# Partition-free transient of a level between two leads after a bias step

**Aim.** I want the occupation $n(t)$ of one level that is already coupled to its leads, and in equilibrium with them, when the bias is switched on at $t=0$.

## Premises and conventions

I consider one spin-orbital, non-interacting electrons, and leads $\alpha=L,R$ with states $k$. Before the step the one-particle Hamiltonian $h_0$ has these parts:

- the level $d$ at energy $\varepsilon$;
- lead states at energies $\varepsilon_k$, forming a continuum;
- the coupling $\sum_k (T_k\, d^\dagger c_k + T_k^*\, c_k^\dagger d)$, present at all times.

For $t>0$ every state of lead $\alpha$ is raised by the energy $V_\alpha$, so $h=h_0+\sum_\alpha V_\alpha P_\alpha$, with $P_\alpha$ the projector on lead $\alpha$. The level energy and the couplings stay fixed. At $t=0$ the contacted system is in grand-canonical equilibrium at temperature $T$ and chemical potential $\mu$, with
$$f(\omega)=\frac{1}{e^{(\omega-\mu)/k_BT}+1}.$$

I describe the leads by a Lorentzian band and then let its width $W$ go to infinity:
$$2\pi\sum_{k\in\alpha}|T_k|^2\,\delta(\omega-\varepsilon_k)=\Gamma_\alpha\frac{W^2}{\omega^2+W^2},\qquad \Gamma=\sum_\alpha\Gamma_\alpha>0 .$$

My Green's functions in time are
$$G^<_{ij}(t,t')=i\langle c_j^\dagger(t')c_i(t)\rangle,\qquad G^R_{ij}(t,t')=-i\theta(t-t')\langle\{c_i(t),c_j^\dagger(t')\}\rangle,$$
and $G^A(t,t')=[G^R(t',t)]^\dagger$. A time argument $0$ means that the limit is taken from inside the allowed time order. The symbol $\omega$ is an energy.

## Step 1: the lesser function from the contacted equilibrium

Let $\phi_n$ be the eigenvectors of $h_0$ with energies $E_n$, and write $c_i=\sum_n\phi_n(i)a_n$. In the grand-canonical state $\langle a_n^\dagger a_m\rangle=\delta_{nm}f(E_n)$. Hence
$$\langle c_j^\dagger c_i\rangle=\sum_n\phi_n(i)f(E_n)\phi_n^*(j)=[f(h_0)]_{ij}.$$

For $t>0$ the Heisenberg equation is linear, so $c_i(t)=\sum_jU_{ij}(t)c_j$ with $U(t)=e^{-iht/\hbar}$. Two consequences follow:
$$G^R(t,0)=-iU(t),\qquad G^A(0,t')=iU^\dagger(t').$$
Inserting the evolved operators into the definition of $G^<$ gives $G^<(t,t')=iU(t)f(h_0)U^\dagger(t')$. Since $(-i)(i)(i)=i$, this is
$$\boxed{G^<(t,t')=G^R(t,0)\,i f(h_0)\,G^A(0,t')}$$
The matrix $f(h_0)$ contains the level, the leads and the correlations between them. The occupation is
$$n(t)=-iG^<_{dd}(t,t)=\langle d|U(t)f(h_0)U^\dagger(t)|d\rangle .$$

## Step 2: the eigenstates before the step

I take the scattering state $\psi_k$ that belongs to the incoming lead state $k$. The eigenvalue equation on the lead states gives, with $\eta\to0^+$,
$$\psi_k(q)=\delta_{qk}+\frac{T_q^*\,\psi_k(d)}{\varepsilon_k-\varepsilon_q+i\eta}.$$
On the level it reads $(\varepsilon_k-\varepsilon)\psi_k(d)=\sum_qT_q\psi_k(q)$. The sum over the scattered part produces the self-energy
$$\Sigma(\omega)=\int\frac{d\varepsilon'}{2\pi}\,\frac{\Gamma W^2}{\varepsilon'^2+W^2}\,\frac{1}{\omega-\varepsilon'+i\eta}=\frac{\Gamma W}{2(\omega+iW)}\;\to\;-\frac{i\Gamma}{2}.$$
I closed the contour in the lower half plane, where the enclosed pole is $\varepsilon'=-iW$. Therefore
$$\psi_k(d)=T_k\,G(\varepsilon_k),\qquad G(\omega)=\frac{1}{\omega-\varepsilon+i\Gamma/2}.$$

Are there bound states to add? A normalisable eigenstate at energy $E$ with amplitude $b\neq0$ on the level would make the level Green's function diverge as $|b|^2/(i\eta)$ at $E+i\eta$. The imaginary part of $\Sigma(E)$ is nonzero at every real $E$, so that function stays finite. An eigenstate with $b=0$ would be a normalisable eigenstate of the uncoupled leads, which a continuous spectrum excludes. By the completeness relation of scattering theory for scattering and bound states, the $\psi_k$ are then a complete set:
$$f(h_0)=\sum_kf(\varepsilon_k)|\psi_k\rangle\langle\psi_k|,\qquad n(t)=\sum_kf(\varepsilon_k)\,|\psi_k(d,t)|^2,$$
where $\psi_k(t)=U(t)\psi_k$.

## Step 3: evolution after the step

Take $k$ in lead $\alpha$, and let $\beta$ be the lead of state $q$. For $t>0$,
$$i\hbar\,\dot\psi_k(q,t)=(\varepsilon_q+V_\beta)\psi_k(q,t)+T_q^*\psi_k(d,t),$$
$$i\hbar\,\dot\psi_k(d,t)=\varepsilon\,\psi_k(d,t)+\sum_qT_q\psi_k(q,t).$$
I solve the first equation for the lead amplitudes:
$$\psi_k(q,t)=\psi_k(q,0)e^{-i(\varepsilon_q+V_\beta)t/\hbar}-\frac{i}{\hbar}T_q^*\int_0^tds\,e^{-i(\varepsilon_q+V_\beta)(t-s)/\hbar}\psi_k(d,s).$$
Putting this into the second equation gives three contributions.

**Incoming wave.** The term $\delta_{qk}$ drives the level with $T_ke^{-i(\varepsilon_k+V_\alpha)t/\hbar}$.

**Wave scattered before the step.** Its contribution is
$$\psi_k(d,0)\sum_\beta e^{-iV_\beta t/\hbar}\int\frac{d\varepsilon'}{2\pi}\frac{\Gamma_\beta W^2}{\varepsilon'^2+W^2}\frac{e^{-i\varepsilon't/\hbar}}{\varepsilon_k-\varepsilon'+i\eta}
=\psi_k(d,0)\sum_\beta\frac{\Gamma_\beta W}{2(\varepsilon_k+iW)}e^{-(W+iV_\beta)t/\hbar}.$$
Its modulus is at most $|\psi_k(d,0)|\,(\Gamma/2)\,e^{-Wt/\hbar}$. The time integral of this bound is $|\psi_k(d,0)|\,\Gamma\hbar/(2W)$, which vanishes for $W\to\infty$. The outgoing wave does not drive the level again.

**Emission after the step.** The memory kernel of lead $\beta$ is, for $s>0$,
$$K_\beta(s)=\int\frac{d\varepsilon'}{2\pi}\frac{\Gamma_\beta W^2}{\varepsilon'^2+W^2}e^{-i\varepsilon's/\hbar}=\frac{\Gamma_\beta W}{2}e^{-Ws/\hbar},\qquad\int_0^\infty K_\beta\,ds=\frac{\hbar\Gamma_\beta}{2}.$$
As $W\to\infty$ the kernel shrinks to $s=0$, where the phase $e^{-iV_\beta s/\hbar}$ equals 1. The emission term becomes $-(i/\hbar)\sum_\beta(\hbar\Gamma_\beta/2)\psi_k(d,t)=-(i\Gamma/2)\psi_k(d,t)$, whatever the shifts are.

What remains is one driven equation:
$$i\hbar\,\dot\psi_k(d,t)=\Big(\varepsilon-\frac{i\Gamma}{2}\Big)\psi_k(d,t)+T_ke^{-i(\varepsilon_k+V_\alpha)t/\hbar},\qquad\psi_k(d,0)=T_kG(\varepsilon_k).$$

## Step 4: solution and occupation

I write $\psi_k(d,t)=T_ke^{-i(\varepsilon_k+V_\alpha)t/\hbar}A_\alpha(\varepsilon_k,t)$. Then
$$i\hbar\,\partial_tA_\alpha=-\Big(\omega+V_\alpha-\varepsilon+\frac{i\Gamma}{2}\Big)A_\alpha+1,\qquad A_\alpha(\omega,0)=G(\omega).$$
The stationary solution is $G(\omega+V_\alpha)$. The homogeneous solution has to supply the difference at $t=0$:
$$G(\omega)-G(\omega+V_\alpha)=V_\alpha\,G(\omega)G(\omega+V_\alpha),$$
because $G^{-1}(\omega+V_\alpha)-G^{-1}(\omega)=V_\alpha$. So
$$A_\alpha(\omega,t)=G(\omega+V_\alpha)+V_\alpha G(\omega)G(\omega+V_\alpha)\,e^{i(\omega+V_\alpha-\varepsilon+i\Gamma/2)t/\hbar}.$$
Converting the sum over $k$ into an energy integral with the definition of $\Gamma_\alpha$ gives the result:
$$\boxed{n(t)=\sum_\alpha\Gamma_\alpha\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,f(\omega)\,\big|A_\alpha(\omega,t)\big|^2}$$
The integral converges, since $|A_\alpha|^2$ falls off as $1/\omega^2$. The Fermi function carries the energy $\omega$ that the electron had before the step.

## Step 5: checks on the result

**Start.** $A_\alpha(\omega,0)=G(\omega)$, so $n(0)=\Gamma\int\frac{d\omega}{2\pi}f(\omega)|G(\omega)|^2$. This is the contacted equilibrium value.

**Initial slope.** From the equation for $A_\alpha$,
$$\hbar\,\partial_t|A_\alpha|^2=-\Gamma|A_\alpha|^2-2\,\mathrm{Im}A_\alpha .$$
At $t=0$ the right side vanishes, because $\mathrm{Im}\,G=-(\Gamma/2)|G|^2$. For all $t\ge0$ it is bounded by an integrable function of order $1/\omega^2$, so I may take the limit under the integral: $\dot n(t)\to0$ as $t\to0^+$.

**Filled states.** If $f=1$, unitarity demands $n(t)=1$. The stationary part of $|A_\alpha|^2$ integrates to $\int\frac{d\omega}{2\pi}|G|^2=1/\Gamma$. By residues, the squared transient and the interference term give
$$\pm\frac{2V_\alpha^2}{\Gamma(\Gamma^2+V_\alpha^2)}\,e^{-\Gamma t/\hbar},$$
with the plus sign for the square and the minus sign for the interference. They cancel for each lead, and $\sum_\alpha\Gamma_\alpha/\Gamma=1$ remains.

**Long times.** The exponential in $A_\alpha$ has modulus $e^{-\Gamma t/2\hbar}$. Hence, after shifting the integration variable,
$$n(\infty)=\sum_\alpha\Gamma_\alpha\int\frac{d\omega}{2\pi}f(\omega-V_\alpha)|G(\omega)|^2 .$$
Each lead fills the level with its own displaced Fermi function. For $T\to0$ the integral is elementary:
$$n(\infty)=\frac12+\sum_\alpha\frac{\Gamma_\alpha}{\pi\Gamma}\arctan\frac{2(\mu+V_\alpha-\varepsilon)}{\Gamma}.$$

## Numerical illustration: gold–molecule–gold level

I model the junction as one molecular level between two gold electrodes, treated as wide-band leads. The left electrode is stepped to $-$0.5 V and the right one to $+$0.5 V. An electron has charge $-e$, so $V_L=+$0.500 eV and $V_R=-$0.500 eV. The temperature is 300 K.

The model parameters are assumed: $\varepsilon-\mu=$ 0.3 eV, $\Gamma_L=$ 0.1 eV and $\Gamma_R=$ 0.1 eV. They give $\Gamma=$ 0.200 eV and a time unit $\hbar/\Gamma=$ 3.29 fs.

For the integration I measure energies from $\mu$ in units of $\Gamma$ and split $|A_\alpha|^2$ into its stationary part $|G(\omega+V_\alpha)|^2$ and the remainder. The boxed formula then gives:

| time after the step | $n(t)$ |
|---|---|
| 0 | 0.105 |
| 2 fs | 0.152 |
| 5 fs | 0.308 |
| 10 fs | 0.420 |
| 20 fs | 0.442 |
| $\infty$ | 0.443 |

The occupation increases from each listed time to the next up to 10 fs. At 20 fs it differs from the stationary value by 8.4 × 10⁻⁴ in magnitude. In this model the raised left lead contributes 0.423 to $n(\infty)$ and the lowered right lead 0.0199, so the bias fills the level mainly from the left.

The dimensionless weight $\Gamma^2|A_L(\omega,t)|^2$ of electrons from the left lead is plotted against their energy before the step, at four times, with $\Gamma=$ 0.200 eV, $\varepsilon-\mu=$ 0.3 eV and $V_L=$ 0.500 eV held fixed. At $t=0$ it peaks at $\varepsilon$, above $\mu$; by 20 fs the main peak lies near $\varepsilon-V_L$, which is below $\mu$, where the lead states are mostly filled.

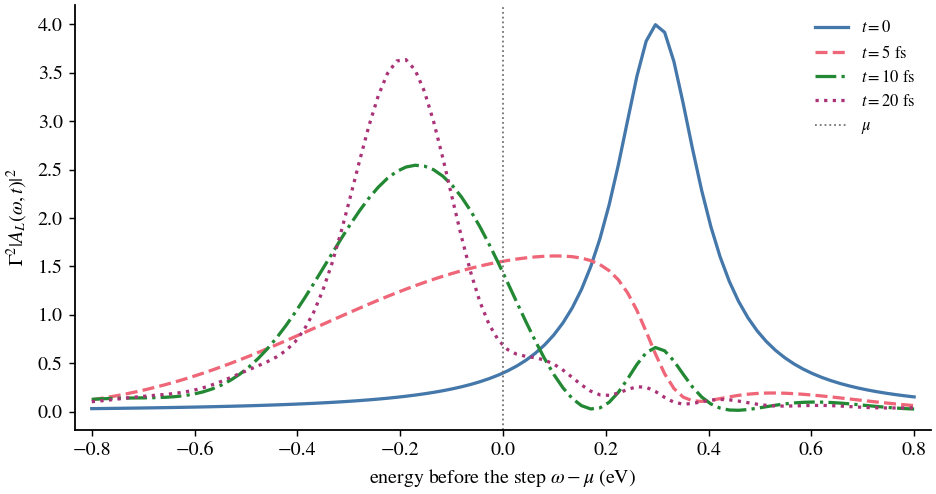

